Dear colleague,

Your embedded floating-gate cell has a control-gate capacitance of 3 fF, and hot-electron programming is to raise its threshold by 2 V. The question is how the energy drawn from the drain supply responds when one thing is changed and the rest is held:

\begin{enumerate}
\item the drain and gate currents are both doubled, or they decay during the pulse;
\item the control-gate capacitance rises to 3.6 fF;
\item the drain voltage rises by a tenth;
\item the target shift rises to 3 V;
\item a leakage path loads the drain line, and the pulse is then made slower.
\end{enumerate}

For each change, try to name the sign before you read the calculation. One of the signs depends on what else the change does to the injection efficiency, and one depends on what you hold fixed.

\section*{The energy of one programming pulse}

First the conventions. The source is grounded and the drain voltage $V_D$ is constant during a pulse. $I_D>0$ is the conduction current that the drain supply delivers to the cell, and $I_G>0$ is the magnitude of the electron current into the floating gate. Their ratio is the injection efficiency $\eta=I_G/I_D$. The threshold $V_T$ is measured at the control gate, and $C_{CG}$ is the capacitance between control gate and floating gate. Displacement currents and the energy from the control-gate supply are not counted, and no stored charge is lost.

The charge on the floating gate is
\begin{equation}
Q_{FG}=C_{CG}\,(V_{FG}-V_{CG})+Q_r(V_{FG}),
\label{eq:balance}
\end{equation}
where $Q_r$ is the part facing the channel, source, drain and body. All reads use the same source, drain and body voltages. The cell then reaches threshold at one fixed value of $V_{FG}$, so $Q_r$ is the same in every read. Subtracting equation (\ref{eq:balance}) before programming from the same equation afterwards gives $\Delta Q_{FG}=-C_{CG}\Delta V_T$. The injected electrons carry $\Delta Q_{FG}=-Q$ with $Q>0$, hence
\begin{equation}
Q=C_{CG}\,\Delta V_T .
\label{eq:charge}
\end{equation}

Let $v(t)$ be the shift that a read would show if the pulse stopped at time $t$. Then $I_G\,dt=C_{CG}\,dv$, and the drain supply delivers
\begin{equation}
E=\int_0^{t_p}V_D I_D\,dt=V_D\int_0^{t_p}\frac{I_G}{\eta}\,dt
=V_D C_{CG}\int_0^{\Delta V_T}\frac{dv}{\eta}.
\label{eq:general}
\end{equation}
For an efficiency that stays constant during the pulse this becomes
\begin{equation}
E=\frac{V_D C_{CG}\,\Delta V_T}{\eta}.
\label{eq:result}
\end{equation}

Equation (\ref{eq:result}) is a count of electrons. Each electron stored on the floating gate is accompanied by $1/\eta$ electron charges through the drain supply, and each of those costs $V_D$ times the elementary charge. The pulse duration does not enter the count.

For a reference pulse I take a model cell with an assumed drain voltage of 4 V, an assumed efficiency of 10⁻⁵ and an assumed constant drain current of 50 $\mu$A. The stored charge is 6 fC. The supply energy is 2.40 nJ, and the pulse lasts
\begin{equation}
t_p=\frac{C_{CG}\,\Delta V_T}{\eta I_D},
\label{eq:time}
\end{equation}
which is 12 $\mu$s. The energies below belong to this model cell.

\section*{1. Faster currents, or decaying ones}

\textbf{Reasoning.} Doubling both currents leaves their ratio alone. Each stored electron still costs the same number of drain electrons. The power doubles, but the required charge arrives in half the time, so the energy should not change.

\textbf{Calculation.} Equation (\ref{eq:time}) with $2I_D$ gives a pulse of 6 $\mu$s. The power is $2V_DI_D$, and its product with the shorter time is again 2.40 nJ.

The same holds for a current that varies during the pulse. Let $I_D=I_0e^{-t/\tau}$, with $I_0$ equal to the reference current, an assumed decay time $\tau$ of 20 $\mu$s and the same constant $\eta$. The pulse ends when the injected charge reaches $C_{CG}\Delta V_T$:
\begin{equation}
\eta I_0\tau\left(1-e^{-t_p/\tau}\right)=C_{CG}\,\Delta V_T,
\qquad
t_p=-\tau\ln\left(1-\frac{C_{CG}\,\Delta V_T}{\eta I_0\tau}\right).
\label{eq:decay}
\end{equation}
A finite end time requires $\eta I_0\tau>C_{CG}\Delta V_T$, which the assumed values satisfy. The pulse now lasts 18.3 $\mu$s, longer than the reference pulse, while the integral of $V_DI_D$ gives 2.40 nJ. The sign of the energy change is therefore neither plus nor minus: the response is zero.

\section*{2. A larger control-gate capacitance}

\textbf{Reasoning.} A larger $C_{CG}$ means that more charge is needed for each volt of threshold shift. If you program to the same shift at the same $V_D$ and $\eta$, the energy must rise in proportion. If you instead stop at the same injected charge, the number of drain electrons is unchanged, and the price of the larger capacitance appears as a smaller shift.

\textbf{Calculation.} At fixed shift, equation (\ref{eq:result}) gives
\begin{equation}
\frac{E'}{E}=\frac{C_{CG}'}{C_{CG}},
\end{equation}
an increase of 20 percent, to 2.88 nJ. At fixed injected charge the energy remains 2.40 nJ, and equation (\ref{eq:charge}) gives a shift of 1.67 V in place of 2 V. A statement about the effect of $C_{CG}$ thus has to name the stopping condition.

\section*{3. A higher drain voltage}

\textbf{Reasoning.} Two effects compete. Each drain electron costs more energy, which raises $E$. If the higher voltage also makes injection more efficient, fewer drain electrons are needed, which lowers $E$. The energy falls when $\eta$ rises by a larger factor than $V_D$.

\textbf{Calculation.} Raise $V_D$ from 4 V to 4.4 V. With $\eta$ held fixed, the energy rises by 10 percent, to 2.64 nJ.

Now let the efficiency respond. Take the assumed model law
\begin{equation}
\eta(V_D)=\eta_0\exp\left[B\left(\frac{1}{V_0}-\frac{1}{V_D}\right)\right],
\label{eq:etaV}
\end{equation}
where $V_0$ and $\eta_0$ are the reference drain voltage and efficiency, and $B$ is assumed to be 30 V. Within each pulse $V_D$ is constant, so $\eta$ is constant too and equation (\ref{eq:result}) applies. Its logarithmic derivative is
\begin{equation}
\frac{d\ln E}{d\ln V_D}=1-\frac{d\ln\eta}{d\ln V_D}=1-\frac{B}{V_D}.
\label{eq:slope}
\end{equation}
The first term is the dearer drain electron, and the second is the smaller number of them. Both drain voltages lie below $B$, so the slope is negative over the whole step and the energy falls. Its size follows from
\begin{equation}
\frac{E'}{E}=\frac{V_D'}{V_0}\exp\left[-B\left(\frac{1}{V_0}-\frac{1}{V_D'}\right)\right].
\end{equation}
The efficiency grows by a factor of 1.98, and the energy drops by 44.4 percent, to 1.34 nJ. The same voltage step has opposite signs in the two cases. If $\eta$ stays constant during each pulse, you can predict the sign for your cell: measure $I_G/I_D$ at both drain voltages and compare the ratio of the efficiencies with the ratio of the voltages.

The supply energy $E$ is plotted against the drain voltage, once with $\eta$ fixed at 10⁻⁵ and once with the model law (\ref{eq:etaV}) for $B$ = 30 V; the capacitance stays at 3 fF and the shift at 2 V. The two curves cross at the reference voltage of 4 V, and from there a higher $V_D$ raises the energy on the first curve and lowers it on the second.

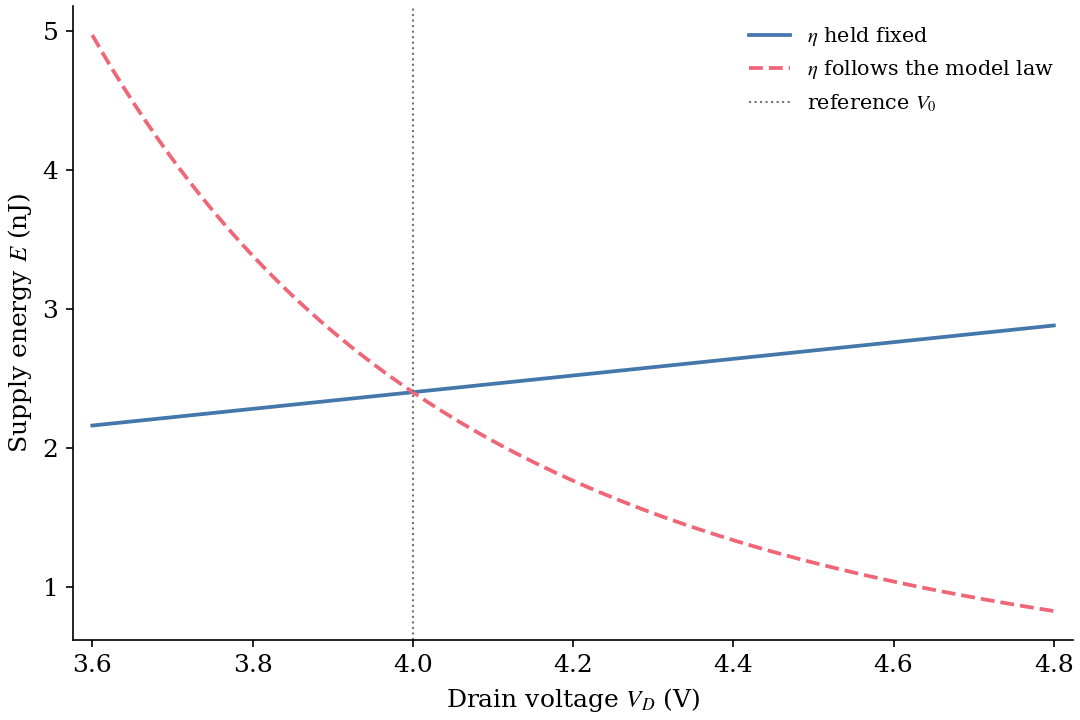

\section*{4. A larger threshold shift}

\textbf{Reasoning.} At constant efficiency every volt of shift costs the same, so the energy follows the shift in proportion. If the efficiency falls as electrons accumulate on the floating gate, the last volt costs more than the first. The energy then rises more than in proportion.

\textbf{Calculation.} Raise the target from 2 V to 3 V. Constant $\eta$ gives an increase of 50 percent, to 3.60 nJ.

For the falling efficiency, assume $\eta(v)=\eta_0e^{-v/v_0}$, with an assumed $v_0$ of 2 V and $\eta_0$ as in the reference pulse. Equation (\ref{eq:general}) then gives
\begin{equation}
E=\frac{V_D C_{CG}}{\eta_0}\int_0^{\Delta V_T}e^{v/v_0}\,dv
=\frac{V_D C_{CG}v_0}{\eta_0}\left(e^{\Delta V_T/v_0}-1\right).
\label{eq:falling}
\end{equation}
The original shift now costs 4.12 nJ and the larger one 8.36 nJ, a ratio of 2.03. The added volt costs more than the whole original shift.

Equation (\ref{eq:falling}) contains no time. In this model $\eta$ depends on the stored charge alone, so a common scaling of both currents still leaves the energy unchanged. What is lost is the proportionality to $\Delta V_T$, not the independence of pulse time.

\section*{5. Leakage on the drain line}

\textbf{Reasoning.} Suppose a constant current $I_L$ flows from the drain supply through a parallel path and injects nothing. The cell still needs its fixed number of drain electrons, but the leakage runs for as long as the pulse lasts. The energy rises, and a slower pulse makes it rise further. The zero response of the first change is gone.

\textbf{Calculation.} Let $\eta$ still be the constant ratio of $I_G$ to the cell current $I_D$. For constant currents the total supply energy is
\begin{equation}
E_{\rm tot}=V_D(I_D+I_L)\,t_p
=\frac{V_D C_{CG}\,\Delta V_T}{\eta}+V_DI_Lt_p
=\frac{V_D C_{CG}\,\Delta V_T}{\eta}\left(1+\frac{I_L}{I_D}\right).
\label{eq:leak}
\end{equation}
An assumed leakage of 5 $\mu$A raises the energy of the reference pulse by 10 percent, to 2.64 nJ. Now reduce both $I_D$ and $I_G$ to a quarter and keep $I_L$. The pulse lengthens to 48 $\mu$s and the energy climbs to 3.36 nJ, which is 27.3 percent above the faster pulse with the same leakage.

This gives you a test. Program the same shift at several current levels, with $V_D$, $\eta$ and $I_L$ fixed, and plot the total supply energy against $t_p$. By equation (\ref{eq:leak}) the points lie on a straight line. Its slope is $V_DI_L$, and its intercept at $t_p=0$ is the energy of equation (\ref{eq:result}). For the two model pulses the slope corresponds to 5 $\mu$A and the intercept is 2.40 nJ, the energy of the reference pulse without leakage. Dividing $V_DC_{CG}\Delta V_T$ by the intercept returns the injection efficiency of the cell itself.